\section{Peak temperature in unclamped inductive avalanche}

Consider a transistor that switches off an inductor without a voltage clamp, under the premise that the inductor drives the junction into avalanche and that the electrical energy absorbed there becomes heat in the device. The problems below derive the temperature history from the circuit equation and the heat equation, then apply it to a vertical GaN junction transistor.

The conventions are as follows. The supply voltage $V_{DD}$, the inductance $L$ and the device are in series, and resistance in the loop is zero. The avalanche voltage $V_B>V_{DD}$ is constant. The current at the start of avalanche, $t=0$, is $I_0$. The active area $A$ carries a uniform current density, and heat flows along the depth coordinate $x\ge 0$ alone. The thermal conductivity $k$ and the heat capacity per volume $C=\rho c$ are constants, with diffusivity $D=k/C$. Temperature rises are measured from the uniform initial temperature $T_0$.

\subsection*{Problem 1: Current, duration and energy}

Find the current during avalanche, the time $t_0$ at which it reaches zero, and the energy $W_a$ absorbed by the device.

\paragraph{Solution.} Kirchhoff's voltage law around the loop gives
\begin{equation}
V_{DD}-L\frac{dI}{dt}-V_B=0 .
\end{equation}
The slope of the current is therefore the constant $-(V_B-V_{DD})/L$, and
\begin{equation}
I(t)=I_0\left(1-\frac{t}{t_0}\right),\qquad
t_0=\frac{L I_0}{V_B-V_{DD}},\qquad 0\le t\le t_0 .
\label{eq:current}
\end{equation}
The device absorbs the power $V_B I(t)$. Its time integral is
\begin{equation}
W_a=\int_0^{t_0}V_B I\,dt=\frac12 V_B I_0t_0
=\frac12 L I_0^2\,\frac{V_B}{V_B-V_{DD}} .
\label{eq:energy}
\end{equation}
For $V_{DD}>0$ this exceeds the initial inductor energy $LI_0^2/2$. The difference, $V_{DD}I_0t_0/2$, is the work done by the supply while the current falls.

\subsection*{Problem 2: Surface response to a heat flux}

A half-space $x\ge0$ receives a heat flux $\phi(t)$ per area at $x=0$ from $t=0$ onward. No other heat crosses the surface. Find the surface temperature rise.

\paragraph{Solution.} Start with an energy $Q$ per area released at the surface in an instant. After an elapsed time $s>0$ the temperature rise is
\begin{equation}
\theta(x,s)=\frac{Q}{\sqrt{\pi kCs}}\exp\left(-\frac{x^2}{4Ds}\right).
\label{eq:pulse}
\end{equation}
Three properties establish this. First, differentiation gives
\begin{equation}
\frac{\partial\theta}{\partial s}
=\left(\frac{x^2}{4Ds^2}-\frac{1}{2s}\right)\theta
=D\frac{\partial^2\theta}{\partial x^2},
\end{equation}
so the heat equation holds. Second, $\partial\theta/\partial x=0$ at $x=0$, so no heat crosses the surface after the release. Third, the energy content is
\begin{equation}
\int_0^\infty C\theta\,dx
=\frac{CQ}{\sqrt{\pi kCs}}\sqrt{\pi Ds}=Q ,
\end{equation}
and as $s\to0$ this energy concentrates at $x=0$.

The heat equation is linear. The flux delivers $\phi(t')\,dt'$ during each interval $dt'$, and the responses add:
\begin{equation}
\Delta T(0,t)=\frac{1}{\sqrt{\pi kC}}
\int_0^t\frac{\phi(t')}{\sqrt{t-t'}}\,dt' .
\label{eq:duhamel}
\end{equation}

\subsection*{Problem 3: The peak}

All avalanche heat enters the half-space in the plane $x=0$. Find the surface temperature during avalanche, and the time and height of its peak.

\paragraph{Solution.} The flux is $\phi(t)=V_BI(t)/A$. Define the temperature scale
\begin{equation}
S=\frac{V_BI_0\sqrt{t_0}}{A\sqrt{\pi kC}} .
\label{eq:scale}
\end{equation}
With $s=t-t'$, equations \eqref{eq:current} and \eqref{eq:duhamel} give
\begin{equation}
\Delta T(0,t)=\frac{S}{\sqrt{t_0}}
\int_0^t\left(1-\frac{t}{t_0}+\frac{s}{t_0}\right)\frac{ds}{\sqrt s} .
\end{equation}
The integrals of $s^{-1/2}$ and $s^{1/2}$ are $2t^{1/2}$ and $2t^{3/2}/3$. Hence
\begin{equation}
\Delta T(0,t)=2S\sqrt{\frac{t}{t_0}}
\left(1-\frac{2t}{3t_0}\right),\qquad 0\le t\le t_0 .
\label{eq:history}
\end{equation}
Its derivative is
\begin{equation}
\frac{d\,\Delta T}{dt}=\frac{S}{\sqrt{t_0t}}
\left(1-\frac{2t}{t_0}\right),
\end{equation}
which is positive before $t_0/2$ and negative after it. For $t>t_0$ the flux is zero, and the integral in \eqref{eq:duhamel} runs over the fixed interval $0<t'<t_0$. Each factor $(t-t')^{-1/2}$ then decreases with $t$, so the surface continues to cool. The peak of the whole history is therefore at
\begin{equation}
t_{\rm p}=\frac{t_0}{2},
\end{equation}
and substitution into \eqref{eq:history} gives
\begin{equation}
\boxed{\Delta T_{\rm p}=\frac{2\sqrt2}{3}\,
\frac{V_BI_0\sqrt{t_0}}{A\sqrt{\pi k\rho c}}}
\label{eq:peak}
\end{equation}

The energy delivered by $t_0/2$ is
\begin{equation}
V_BI_0\int_0^{t_0/2}\left(1-\frac{t}{t_0}\right)dt
=\frac38V_BI_0t_0=\frac34W_a .
\end{equation}
The last quarter of the energy thus arrives while the surface is already cooling. At $t=t_0$ equation \eqref{eq:history} gives $2S/3$, which is $\Delta T_{\rm p}/\sqrt2$.

\subsection*{Problem 4: Inductance, current and energy}

Express the peak through the circuit data. Compare different inductances at equal avalanche energy, and find how the permitted current follows from a permitted temperature rise.

\paragraph{Solution.} Insertion of $t_0$ from \eqref{eq:current} into \eqref{eq:peak} yields
\begin{equation}
\Delta T_{\rm p}=\frac{2\sqrt2}{3}\,
\frac{V_B I_0^{3/2}}{A\sqrt{\pi kC}}
\sqrt{\frac{L}{V_B-V_{DD}}} .
\label{eq:circuitpeak}
\end{equation}
At fixed voltages and inductance the rise grows as $I_0^{3/2}$, because a larger current raises both the power and the duration. If a current $I_0$ produces $\Delta T_{\rm p}$, a permitted rise $\Delta T_{\rm m}$ corresponds to the starting current
\begin{equation}
I_{\rm m}=I_0\left(\frac{\Delta T_{\rm m}}{\Delta T_{\rm p}}\right)^{2/3}.
\label{eq:limit}
\end{equation}

For the comparison at equal energy, \eqref{eq:energy} gives $V_BI_0=2W_a/t_0$, so
\begin{equation}
\Delta T_{\rm p}=\frac{4\sqrt2}{3}\,
\frac{W_a}{A\sqrt{\pi kCt_0}} .
\end{equation}
A longer discharge of the same energy produces a lower peak. Elimination of $I_0$ and $t_0$ with \eqref{eq:current} and \eqref{eq:energy} makes the dependence on inductance explicit:
\begin{equation}
\Delta T_{\rm p}=\frac{2\sqrt2}{3}\,
\frac{(2W_a)^{3/4}}{A\sqrt{\pi kC}}
\left[\frac{V_B(V_B-V_{DD})}{L}\right]^{1/4}.
\end{equation}
At fixed $W_a$, $V_B$ and $V_{DD}$, a doubled inductance multiplies the rise by $2^{-1/4}$, which is 0.841. An avalanche energy therefore fixes a peak temperature in this model once the inductance is also stated.

\subsection*{Problem 5: Heat released in a depletion layer}

The avalanche heat is now released over a range of depths, with an insulated surface at $x=0$. Show that the plane-source peak \eqref{eq:peak} is an upper bound. Then find the surface response for the triangular field of a one-sided abrupt junction whose metallurgical plane is $x=0$.

\paragraph{Solution.} A unit energy per area released at depth $y$ has an image at $-y$, which keeps the surface insulated. The response at depth $x$ is
\begin{equation}
G(x,y,s)=\frac{e^{-(x-y)^2/(4Ds)}+e^{-(x+y)^2/(4Ds)}}
{2\sqrt{\pi kCs}}
\le\frac{1}{\sqrt{\pi kCs}} .
\label{eq:bound}
\end{equation}
The right-hand side is the surface response to a plane source at $x=0$. The heating power is nonnegative, so integration over time and source depth preserves the inequality. At every depth and time, the temperature rise is at most the plane-source surface rise at that time. It therefore never exceeds $\Delta T_{\rm p}$.

For the junction, let the drift layer have uniform ionised donor density $N$ and permittivity $\varepsilon_r\varepsilon_0$. Its depletion layer carries the whole voltage $V_B$, and the charge of the avalanche carriers is left out of Poisson's equation. With elementary charge $e$, the depletion width and field magnitude are
\begin{equation}
w=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_B}{eN}},\qquad
\mathcal E(x)=\frac{2V_B}{w}\left(1-\frac{x}{w}\right),
\quad 0\le x\le w .
\label{eq:width}
\end{equation}
Let the heat per volume be the current density times $\mathcal E$. The fraction of the heat released per depth is then $\mathcal E/V_B$. Relative to a plane source, the surface response after time $s$ carries the factor
\begin{equation}
g=\int_0^w\frac2w\left(1-\frac xw\right)e^{-x^2/a^2}\,dx,
\qquad a=2\sqrt{Ds} .
\end{equation}
The two terms integrate to
\begin{equation}
g=\frac{\sqrt\pi\,a}{w}\,{\rm erf}\left(\frac wa\right)
-\frac{a^2}{w^2}\left(1-e^{-w^2/a^2}\right).
\label{eq:g}
\end{equation}

Now set $s=t_0z^2$ and $\lambda=w/(2\sqrt{Dt_0})$, so that $w/a=\lambda/z$. At $t=t_0/2$ the surface rise is
\begin{equation}
\Delta T_w=2S\int_0^{1/\sqrt2}
\left(\frac12+z^2\right)g(z)\,dz .
\label{eq:distributed}
\end{equation}
The peak of the surface history with distributed heating is at least its value at $t_0/2$. Together with the upper bound, this gives
\begin{equation}
\Delta T_w\le\Delta T_{{\rm p},w}\le\Delta T_{\rm p},
\label{eq:bracket}
\end{equation}
where $\Delta T_{{\rm p},w}$ is the surface peak for heat released in the depletion layer.

\subsection*{Problem 6: Effect of a finite thickness}

Replace the half-space by a slab of thickness $d$, heated in the plane $x=0$. Bound the relative change of the surface rise for $0<t\le t_0$ when the back face is either insulated or held at $T_0$.

\paragraph{Solution.} Images of the surface source at the positions $2nd$, with integer $n$, satisfy the conditions at both faces. All have positive sign for an insulated back. Their signs alternate as $(-1)^n$ for a back held at $T_0$. Relative to the half-space, the surface response acquires the factor
\begin{equation}
1+2\sum_{n=1}^{\infty}(\pm1)^n
\exp\left(-\frac{n^2d^2}{Ds}\right).
\label{eq:images}
\end{equation}
For $s\le t_0$ and $n^2\ge n$, the magnitude of the sum is bounded by a geometric series. The flux is nonnegative, so the relative change of the surface rise obeys the same bound:
\begin{equation}
\left|\frac{\delta\Delta T}{\Delta T}\right|
\le b=\frac{2r}{1-r},\qquad
r=\exp\left(-\frac{d^2}{Dt_0}\right).
\label{eq:slab}
\end{equation}

\subsection*{Problem 7: A vertical GaN junction transistor}

A model transistor avalanches at 700 V with an inductor of 0.1 mH and a supply of 100 V. The starting current is 10 A, the active area is 1 mm$^2$, the GaN thickness is 100 $\mu$m and the initial temperature is 300 K. Find the peak temperature for plane heating, the bracket for heating in the depletion layer, and the starting current for a permitted plane-source rise of 150 K.

\paragraph{Solution.} The compiled lattice thermal conductivity of wurtzite GaN at 300 K is 210 W/(m\,K) (Toher 2017). The heat capacity per volume is assumed to be 2.6 J/(cm$^3$\,K). Both are held constant during the pulse, so the temperatures below belong to this model.

Equation \eqref{eq:current} gives a discharge time of 1.67 $\mu$s. The initial power is 7 kW, and by \eqref{eq:energy} the absorbed energy is 5.83 mJ. The scale \eqref{eq:scale} is 218 K. The plane-source result \eqref{eq:peak} is therefore
\begin{equation}
\Delta T_{\rm p}=\frac{2\sqrt2}{3}S ,
\end{equation}
or 206 K. It occurs 0.833 $\mu$s after the start of avalanche, and the peak temperature $T_0+\Delta T_{\rm p}$ is 506 K. When the current reaches zero, the surface rise has dropped to 145 K.

For the thickness test, $d^2/(Dt_0)$ equals 74.3. Equation \eqref{eq:slab} bounds the relative change of the plane-source rise during avalanche by 1.1 × 10⁻³², for either condition at the back face.

For the depletion layer, take the crystal $c$ axis along the current. The compiled static dielectric constant along $c$ at 300 K is 10.4 (Ioffe Institute), and the donor density is assumed to be 2 × 10¹⁶ cm$^{-3}$. Equation \eqref{eq:width} gives a width of 6.34 $\mu$m, and $\lambda$ is 0.273. The integral \eqref{eq:distributed} then gives a surface rise of 171 K at $t_0/2$. By \eqref{eq:bracket}, the surface peak with heat released in the depletion layer of a half-space lies between 171 K and 206 K above the initial temperature.

The surface peak is lower and comes later than $t_0/2$ when the heat is released in the depletion layer instead of the plane $x=0$. The curves show the surface temperature rise of the half-space during avalanche for both heat sources, with the starting current fixed at 10 A, the inductance at 0.1 mH and the donor density at 2 × 10¹⁶ cm$^{-3}$.

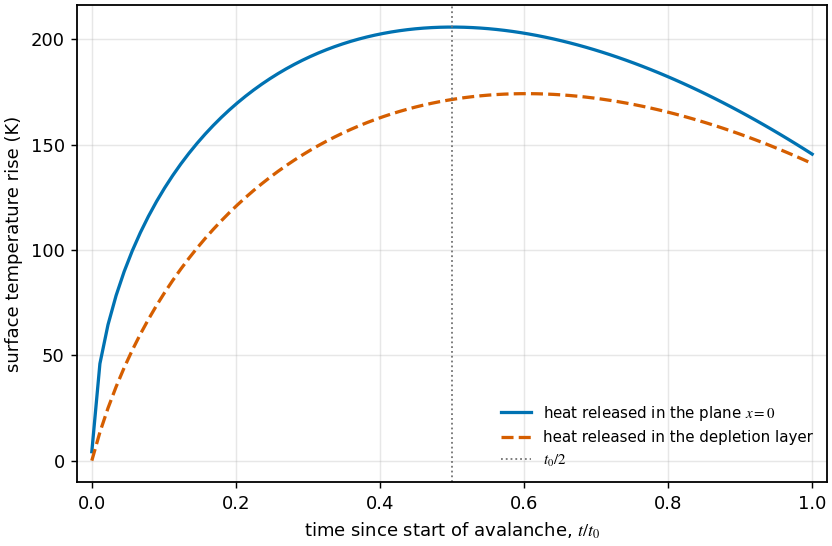

Finally, \eqref{eq:limit} gives a starting current of 8.10 A for the permitted plane-source rise. The discharge time shortens in proportion to the current, and the corresponding avalanche energy from \eqref{eq:energy} is 3.83 mJ. By the upper bound of Problem 5, release of the same heat over the depletion layer of the half-space keeps the temperature rise within the permitted value.